\section{Oscillator parameters from two virial contributions of H$_2$--H$_2$}

\subsection{Data and question}

Atomic units are used, with $\hbar=m_e=e=4\pi\varepsilon_0=1$; $\alpha$ is the fine-structure constant and $k_{\mathrm B}$ Boltzmann's constant. In the model, each H$_2$ molecule has the isotropic polarizability
\begin{equation}
a(iu)=\frac{N}{\omega^2+u^2}
\label{eq:osc}
\end{equation}
at imaginary frequency $iu$. The oscillator strength $N$ and the frequency $\omega$ are unknown.

To first order in $U/k_{\mathrm B}T$, a pair potential $U(R)$ acting between $R_1$ and $R_2$ contributes to the second virial coefficient
\begin{equation}
B_{12}=K\int_{R_1}^{R_2}U R^2\,dR,\qquad
K=\frac{2\pi N_{\mathrm{Av}}a_0^3E_h}{k_{\mathrm B}T},
\label{eq:virial}
\end{equation}
where $N_{\mathrm{Av}}$ is Avogadro's constant, $a_0$ the bohr and $E_h$ the hartree; the integral is in atomic units.

The following values, made for this exercise and rounded, represent a calculation at $T=300$ K with $R_1=8$ and $R_2=16$ bohr. The London term contributes $-b$, with $b=4.68\pm0.02$ cm$^3$/mol. Retardation, the difference between the full potential and the London term, contributes $d=3.05\pm0.03$ mm$^3$/mol. The standard errors are independent. Find $N$, $\omega$ and their errors.

\subsection{The short-range potential}

The Casimir--Polder potential of two such molecules is
\begin{equation}
U=-\frac{1}{\pi R^6}\int_0^\infty a^2(iu)\,f(\alpha uR)\,du,\quad
f(x)=(x^4+2x^3+5x^2+6x+3)e^{-2x}.
\label{eq:cp}
\end{equation}
Expansion gives $f=3-x^2+O(x^4)$. The first two terms yield
\begin{equation}
C_6=\frac3\pi\int_0^\infty a^2\,du=\frac{3N^2}{4\omega^3},\qquad
W_4=\frac1\pi\int_0^\infty u^2a^2\,du=\frac{N^2}{4\omega}.
\label{eq:coeff}
\end{equation}
Integrating the $x^4$ term separately would diverge, because $u^4a^2\to N^2$ at large $u$. The whole remainder $f-3+x^2$ is therefore kept. With $u=x/(\alpha R)$ and $\alpha\omega R\to0$, $a$ becomes $N/u^2$, and the remaining integral is
\begin{equation}
\int_0^\infty\frac{f-3+x^2}{x^4}\,dx
=\left[\frac1{x^3}-\frac1x-e^{-2x}\left(\frac12+\frac1x+\frac2{x^2}+\frac1{x^3}\right)\right]_0^\infty=\frac76 .
\label{eq:seven}
\end{equation}
Hence, through order $\alpha^3$,
\begin{equation}
U=-\frac{C_6}{R^6}+\frac{\alpha^2W_4}{R^4}-\frac{7\alpha^3N^2}{6\pi R^3}.
\label{eq:U}
\end{equation}

The $R^{-4}$ term also follows from the Breit orbit--orbit interaction. Let each molecule have dipole coordinates $\sqrt N\,q_i$ and total electron momenta $\sqrt N\,p_i$, with $q_i$ and $p_i$ belonging to unit-mass oscillators. Couplings $g\,q_Aq_B+h\,p_Ap_B$ along one axis give the ground-state energy
\begin{equation}
E=\tfrac12\sqrt{(1+h)(\omega^2+g)}+\tfrac12\sqrt{(1-h)(\omega^2-g)},
\label{eq:modes}
\end{equation}
whose mixed term is $gh/(4\omega)$. For the axes $x,y,z$, with $z$ along $\mathbf R$, $g=(1,1,-2)N/R^3$ and $h=-(1,1,2)\alpha^2N/(2R)$. The three mixed terms add to $\alpha^2N^2/(4\omega R^4)$. The $R^{-3}$ term is the Araki--Sucher pair term $-7\alpha^3/(6\pi r^3)$ summed over $N^2$ intermolecular electron pairs at $r=R$.

\subsection{Inversion}

Define $s_n=R_1^{-n}-R_2^{-n}$ and $\ell=\ln(R_2/R_1)$. The $R^{-3}$ term contributes in proportion to $\ell$, which diverges as $R_2\to\infty$; the truncated potential therefore requires a finite window. Equations \eqref{eq:virial} and \eqref{eq:U} give
\begin{equation}
b=\frac{KN^2s_3}{4\omega^3},\qquad
\frac db=\frac{\alpha^2s_1}{s_3}\,\omega^2(1-q),\qquad
q=\frac{14\alpha\omega\ell}{3\pi s_1}.
\label{eq:inverse}
\end{equation}
The right side of the second relation rises with $\omega$ for $q<2/3$. The root on this branch, which connects to $q\to0$, is $\omega=0.6006$ hartree, with $q=0.072$. The first relation then gives $N=2.005$.

\subsection{Propagation of errors}

The logarithmic derivative of $d/b$ with respect to $\omega$ is $s=(2-3q)/(1-q)$. Small errors therefore obey
\begin{equation}
\frac{\delta\omega}{\omega}=\frac1s\left(\frac{\delta d}{d}-\frac{\delta b}{b}\right),\qquad
\frac{\delta N}{N}=\frac{3}{2s}\frac{\delta d}{d}+\left(\frac12-\frac3{2s}\right)\frac{\delta b}{b}.
\label{eq:errors}
\end{equation}
Adding the independent contributions in quadrature gives
\begin{equation}
\omega=0.6006\pm0.0034\ \text{hartree},\qquad
N=2.005\pm0.016.
\label{eq:result}
\end{equation}
The inferred $N$ agrees within its standard error with the two electrons of H$_2$.

The errors of $N$ and $\omega$ are correlated. Since $C_6=3b/(Ks_3)$, its relative error is $\delta b/b$, and $C_6=13.92\pm0.06$ atomic units. Treating the errors of $N$ and $\omega$ as independent would overestimate this uncertainty.

Omitting the $R^{-3}$ term sets $q=0$ in \eqref{eq:inverse} and gives $N=1.896$, a shift of more than three standard errors. With the inferred parameters, the full integral \eqref{eq:cp} gives a retardation contribution 0.020 mm$^3$/mol above the datum. This truncation difference is smaller than the standard error of $d$.

The oscillator strength $N$ that each datum requires is plotted against $\omega$, with $b=4.68$ cm$^3$/mol, $d=3.05$ mm$^3$/mol, $T=300$ K and the window from 8 to 16 bohr held fixed. The curves from $b$ and $d$ cross at the inferred parameters, close to $N=2$. Without the $R^{-3}$ term the curve from $d$ lies lower, and the crossing moves down to $\omega=0.578$ hartree and $N=1.896$.

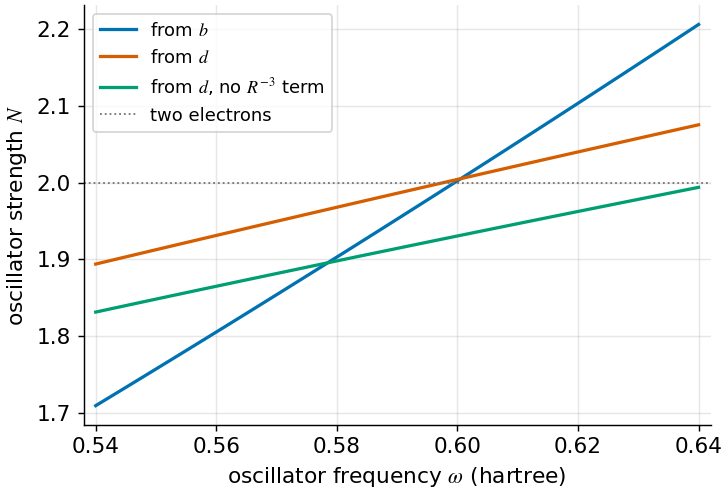

